## Honeycomb dimers and the Kasteleyn transition of striped domain walls

### Model, conventions and result

A model adsorbate layer on a semiconductor surface has a commensurate phase crossed by striped domain walls. The walls advance from one substrate row to the next, never end, never merge and never share a site. At each row a wall shifts half a lattice period to the left or to the right. Each such wall element costs an energy $\varepsilon>0$, and the commensurate cells have energy zero.

These configurations are dimer coverings of the honeycomb lattice. Label the unit cells by integers $r=(m,n)$. Each cell holds one white site $w(r)$ and one black site $b(r)$. The bonds from $w(m,n)$ are

- type 1, weight $z_1$, to $b(m,n)$;
- type 2, weight $z_2$, to $b(m+1,n)$;
- type 3, weight $z_3$, to $b(m,n+1)$.

All weights are positive. A covering places one dimer on every site, and its weight is the product of its bond weights. A type 1 dimer marks a commensurate cell. If the dimer at $w(r)$ is of type 2 or 3, it ends on the black site of a neighbouring cell $r'$, so $w(r')$ cannot carry a type 1 dimer either. The type 2 and 3 dimers therefore link into continuous paths, which are the walls.

Let $\phi$ be the limit of $\ln Z$ per cell, and $n_i$ the mean number of type $i$ dimers per cell, so that $n_1+n_2+n_3=1$ and $n_i=z_i\,\partial\phi/\partial z_i$. The result has three parts.

1. The free energy is
$$\phi=\frac{1}{8\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\ln\left|z_1+z_2e^{ia}+z_3e^{ib}\right|^2 da\,db .$$
2. If $z_1,z_2,z_3$ are the sides of a triangle, then $n_i=\theta_i/\pi$, where $\theta_i$ is the angle opposite $z_i$. If $z_1>z_2+z_3$, then $n_1=1$ and the state is frozen.
3. For $z_2=z_3=z_1e^{-\varepsilon/k_BT}$ the transition lies at $k_BT_K=\varepsilon/\ln 2$. The heat capacity vanishes below $T_K$ and diverges as $(T-T_K)^{-1/2}$ when $T_K$ is approached from above.

### First derivation: the Kasteleyn determinant

**Signs on the torus.** Take $M\times N$ cells with periodic boundaries and $M,N$ even. A covering is a permutation $\sigma$ of the cells: $w(r)$ is paired with $b(\sigma(r))$. Define the matrix
$$K_{r,r'}=z_1\delta_{r',r}+z_2\delta_{r',r+e_1}+z_3\delta_{r',r+e_2},$$
with $e_1=(1,0)$ and $e_2=(0,1)$. Its determinant sums the covering weights with the signs of the permutations.

Fixed points of $\sigma$ are type 1 dimers. Every other cycle is a closed path of forward steps, so it winds around the torus $p$ times along $m$ and $q$ times along $n$, with $p,q\ge 0$ and not both zero. It has $pM+qN$ steps. This number is even, so each cycle contributes a factor $-1$. The cycles of one covering are disjoint simple closed curves on the torus. Hence they share the same $(p,q)$, and $p$ and $q$ are coprime. With $\ell$ cycles the total windings are $(P,Q)=(\ell p,\ell q)$, and the sign is $(-1)^\ell$. Since $\ell$ is the greatest common divisor of $P$ and $Q$, the sign is $+1$ when $P$ and $Q$ are both even and $-1$ otherwise. The covering without walls has $P=Q=0$ and sign $+1$.

Now multiply the bonds that cross the boundary in the $m$ direction by $(-1)^s$ and those that cross it in the $n$ direction by $(-1)^t$, with $s,t\in\{0,1\}$. Let $D_{st}$ be the resulting determinant. Each covering acquires the extra factor $(-1)^{sP+tQ}$. Checking the four parity classes of $(P,Q)$ gives
$$Z=\tfrac12\left(-D_{00}+D_{10}+D_{01}+D_{11}\right).$$
For example, the class with both windings even gives $\tfrac12(-1+1+1+1)=1$. The class with $P$ odd and $Q$ even has sign $-1$ and gives $-\tfrac12(-1-1+1-1)=1$.

Because all covering weights are positive, $|D_{st}|\le Z$. The formula for $Z$ gives $Z\le 2\max|D_{st}|$. Therefore
$$\max_{s,t}|D_{st}|\le Z\le 2\max_{s,t}|D_{st}|,$$
and $\phi$ is the limit of $(MN)^{-1}\ln\max|D_{st}|$.

**Diagonalisation.** Plane waves $e^{i(am+bn)}$ with $e^{iaM}=(-1)^s$ and $e^{ibN}=(-1)^t$ diagonalise the matrix, so
$$D_{st}=\prod_{a,b}P(a,b),\qquad P(a,b)=z_1+z_2e^{ia}+z_3e^{ib}.$$
The logarithm per cell is an average of $\ln|P|$ over a grid of angles. Let $M$ and $N$ grow at fixed ratio.

If $z_1>z_2+z_3$, then $P$ has no zero and the average tends to the integral. If the weights form a nondegenerate triangle, $P$ has two simple zeros, at $\pm(a_0,b_0)$. The four grids together form a finer grid with spacings $\pi/M$ and $\pi/N$. The point of this finer grid nearest to a zero belongs to one of the four grids, and the other three stay at least half a fine spacing away from the zero. Each grid is invariant under $(a,b)\to(-a,-b)$, so the same three grids also avoid the second zero. On them, the points within a distance $\delta$ of the zeros change the average by at most a multiple of $\delta^2|\ln\delta|$, which vanishes as $\delta\to0$. The remaining grid can deviate only downwards, because $\ln|P|$ is large and negative near a zero, so it does not raise the maximum. Hence
$$\phi=\frac1{4\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\ln|P(a,b)|\,da\,db,$$
which is part 1. Since $0\le n_i\le1$ at every size, $\phi$ is continuous in $\ln z_i$, and the formula extends to $z_1=z_2+z_3$.

**Occupations.** Jensen's formula states that, for complex $A$ and $\rho_0>0$,
$$\frac1{2\pi}\int_0^{2\pi}\ln|A+\rho_0e^{ib}|\,db=\max(\ln|A|,\ln\rho_0).$$
With $A=z_1+z_2e^{ia}$ and $\rho_0=z_3$,
$$\phi=\frac1{2\pi}\int_{-\pi}^{\pi}\max\left(\ln|z_1+z_2e^{ia}|,\ \ln z_3\right)da .$$
The integrand is continuous where its two branches meet, so moving the meeting points does not contribute to the first derivative. Thus $n_3$ is the fraction of angles $a$ for which $|z_1+z_2e^{ia}|<z_3$. The condition reads
$$\cos(\pi-a)>\frac{z_1^2+z_2^2-z_3^2}{2z_1z_2}=\cos\theta_3 ,$$
so $a$ lies within $\theta_3$ of $\pi$. This interval has length $2\theta_3$, and $n_3=\theta_3/\pi$.

The integral for $\phi$ is symmetric in the three weights: a factor $e^{-ia}$ leaves $|P|$ unchanged, and the angles $-a$ and $b-a$ can serve as new variables. So $n_i=\theta_i/\pi$ for all $i$. The finite-size $\ln Z$ is convex in each $\ln z_i$, hence its derivatives converge to those of $\phi$ wherever $\phi$ is differentiable.

If $z_1>z_2+z_3$, then $|z_1+z_2e^{ia}|\ge z_1-z_2>z_3$ for every $a$. A second use of Jensen's formula gives $\phi=\ln z_1$, so $n_1=1$ and $n_2=n_3=0$. This completes part 2.

As an example, the weights $(z_1,z_2,z_3)=(5,4,3)$ form a right triangle. They give $n_1=1/2$, $n_2=0.295$ and $n_3=0.205$, with $\phi=1.72$.

**Thermal transition.** Set $z_1=1$, $u=\varepsilon/k_BT$ and $z_2=z_3=e^{-u}$. The frozen condition $1>2e^{-u}$ means $u>\ln2$, or $T<T_K=\varepsilon/(k_B\ln2)$. There $\phi=0$, so the energy and the heat capacity vanish.

Above $T_K$ the triangle is isosceles and $\sin(\theta_1/2)=e^{u}/2$. The wall density, defined as the number of wall elements per cell, is
$$\rho=1-n_1=\frac2\pi\arccos\frac{e^{u}}2 .$$
The energy per cell is $\varepsilon\rho$. Its temperature derivative at constant $\varepsilon$ is the heat capacity per cell,
$$C=\frac{2k_B}{\pi}\,\frac{u^2}{\sqrt{4e^{-2u}-1}} .$$
With $\tau=(T-T_K)/T_K$ one has $u=\ln2/(1+\tau)$, and to first order $4e^{-2u}-1=2\tau\ln2$. Thus, as $\tau\to0^+$,
$$C\simeq\frac{\sqrt2\,k_B}{\pi}(\ln2)^{3/2}\,\tau^{-1/2},$$
which is part 3.

The full heat capacity merges with the leading singular form close to the transition and drops increasingly below it as $\tau$ grows. Both are plotted per cell for $z_2=z_3=z_1e^{-u}$ on logarithmic axes, where the power $\tau^{-1/2}$ is a straight line; in units of $k_B$ the curves are the same for every $\varepsilon$. At $\tau=1$ the leading form is too large by a factor of 3.4.

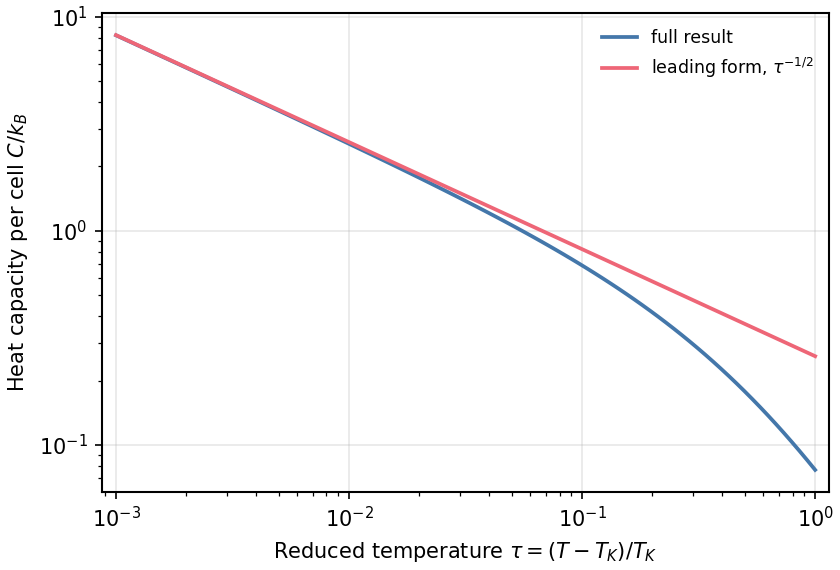

### Second derivation: walls as free fermions

**Transfer matrix.** Use the row index $y=m+n$ and the position $x=n$. A type 2 dimer carries a wall from row $y$ to row $y+1$ at the same $x$, and a type 3 dimer carries it to $x+1$. In a frame that moves by half a period per row, these are the left and right shifts. Let each row have $L$ cells with periodic $x$. The number $N_w$ of walls is the same in every row. The $L-N_w$ empty cells of a row contribute $z_1^{L-N_w}$, and each wall contributes $z_2$ or $z_3$.

Two walls may not arrive at the same cell. Since a wall moves by 0 or 1, walls cannot exchange their cyclic order without such a collision. The sum over allowed moves between two sets of positions is therefore a determinant of one-wall amplitudes: terms with a collision cancel by antisymmetry. The one sign left to repair arises when a wall crosses the periodic boundary. This permutes $N_w$ walls cyclically and produces $(-1)^{N_w-1}$. Giving the boundary step the same factor removes the sign.

The walls are thus free fermions with momenta obeying $e^{iqL}=(-1)^{N_w-1}$ and one-particle factor $z_2+z_3e^{-iq}$. The eigenvalues of the transfer matrix are
$$\Lambda=z_1^{L-N_w}\prod_{q\ \mathrm{occupied}}\left(z_2+z_3e^{-iq}\right).$$
The modulus $|z_2+z_3e^{-iq}|$ decreases with $|q|$ on $[0,\pi]$. The largest eigenvalue at given $N_w$ therefore fills the $N_w$ momenta placed symmetrically about $q=0$. Its factors combine in conjugate pairs, so it is positive.

**Free energy.** Let the number of rows tend to infinity first, and then $L$. The largest eigenvalue over all $N_w$ then determines $\phi$. With $N_w/L=q_0/\pi$, the momenta fill $(-q_0,q_0)$ and
$$\phi=\max_{0\le q_0\le\pi}\left[\left(1-\frac{q_0}\pi\right)\ln z_1+\frac1{2\pi}\int_{-q_0}^{q_0}\ln|z_2+z_3e^{iq}|\,dq\right].$$
The derivative of the bracket is $\pi^{-1}\left(\ln|z_2+z_3e^{iq_0}|-\ln z_1\right)$, which decreases with $q_0$. If $z_1>z_2+z_3$, it is negative throughout, so $q_0=0$: there are no walls, and $\phi=\ln z_1$. If the weights form a triangle, the maximum satisfies
$$|z_2+z_3e^{iq_0}|=z_1 .$$
In both cases
$$\phi=\frac1{2\pi}\int_{-\pi}^{\pi}\max\left(\ln z_1,\ \ln|z_2+z_3e^{iq}|\right)dq .$$
Jensen's formula, read from right to left, turns the maximum into an average of $\ln|z_2+z_3e^{iq}+z_1e^{ib}|$ over $b$. A common phase factor and a change of angles bring the double integral to the form of part 1.

**Occupations.** Draw $z_2$ along the real axis and add $z_3$ turned by $q_0$. The resultant has length $z_1$, and the three sides close a triangle. The interior angle between $z_2$ and $z_3$ is $\pi-q_0$. It lies opposite $z_1$, so $\theta_1=\pi-q_0$ and
$$n_1=1-\frac{q_0}\pi=\frac{\theta_1}\pi .$$

At the maximum the bracket is stationary in $q_0$, so only its explicit dependence on $z_3$ contributes to $n_3$:
$$n_3=\frac1{2\pi}\int_{-q_0}^{q_0}\mathrm{Re}\,\frac{z_3e^{iq}}{z_2+z_3e^{iq}}\,dq .$$
The integrand is the derivative of $\arg(z_2+z_3e^{iq})$ with respect to $q$. Hence $n_3=\alpha/\pi$ with $\alpha=\arg(z_2+z_3e^{iq_0})$. This is the angle between the side $z_2$ and the resultant, opposite $z_3$, so $\alpha=\theta_3$. Finally $n_2=1-n_1-n_3=\theta_2/\pi$. Part 2 follows without the determinant of the whole lattice.

**Thermal transition.** For $z_1=1$ and $z_2=z_3=e^{-u}$ the one-particle modulus is $2e^{-u}\cos(q/2)$. Its largest value is $2e^{-u}$, so walls enter when $u<\ln2$. This gives $k_BT_K=\varepsilon/\ln2$. Below $T_K$, $\phi=0$ and $C=0$.

Above $T_K$ set $\Delta=\ln2-u>0$. Then
$$\phi=\max_{q_0}\frac1\pi\int_0^{q_0}\left[\Delta+\ln\cos\frac q2\right]dq .$$
For small $\Delta$ the filled interval is small, and $\ln\cos(q/2)=-q^2/8$ to leading order. The quantity to maximise becomes
$$\frac1\pi\left(\Delta\,q_0-\frac{q_0^3}{24}\right).$$
The linear term is the gain from adding walls. The cubic term is the loss of entropy caused by their mutual exclusion. The maximum lies at $q_0^2=8\Delta$ and has the value
$$\phi\simeq\frac{4\sqrt2}{3\pi}\,\Delta^{3/2}.$$
At constant $\varepsilon$, $C=k_Bu^2\,\partial^2\phi/\partial u^2$. To differentiate without using the expansion, note that $\partial\phi/\partial u=-q_0/\pi$ and $\cos(q_0/2)=e^u/2$. Then $dq_0/du=-2\cot(q_0/2)$, and
$$C=\frac{2k_B}\pi\,u^2\cot\frac{q_0}2 .$$
For small $\Delta$, $\cot(q_0/2)\simeq(2\Delta)^{-1/2}$. With $u\to\ln2$ and $\Delta\simeq\tau\ln2$ this becomes
$$C\simeq\frac{\sqrt2\,k_B}\pi(\ln2)^{3/2}\,\tau^{-1/2},$$
in agreement with the first derivation.

### Numbers for the model layer

Take an assumed wall energy $\varepsilon=25$ meV per element. The transition temperature of the model is $T_K=419$ K. At 400 K the layer is commensurate and free of walls. At 450 K the wall density is $\rho=0.197$ per cell, so the mean distance between walls along a row is 5.09 lattice periods. The heat capacity is $C=0.829\,k_B$ per cell, while the leading singular form gives $0.948\,k_B$.

### What each route assumes

**Both routes** take positive weights that are the same in every cell. In the wall model, $\varepsilon$ is independent of temperature. Walls have no ends or junctions, and they interact through site exclusion alone.

**The determinant route** uses the honeycomb graph embedded on a torus with even $M$ and $N$. Its sign rule rests on the topology of disjoint loops. Equal weights in all cells enter when plane waves diagonalise the matrix. Both dimensions grow together at fixed ratio, and the convergence argument uses the simple zeros of $P$.

**The fermion route** uses a direction in which every wall advances, so that $N_w$ is conserved. Steps of 0 or 1 preserve the cyclic order, which makes the exclusion equivalent to Fermi statistics. Equal weights along a row supply the momenta, and equal weights in all rows allow the largest eigenvalue to determine $\phi$. The number of rows tends to infinity before the width.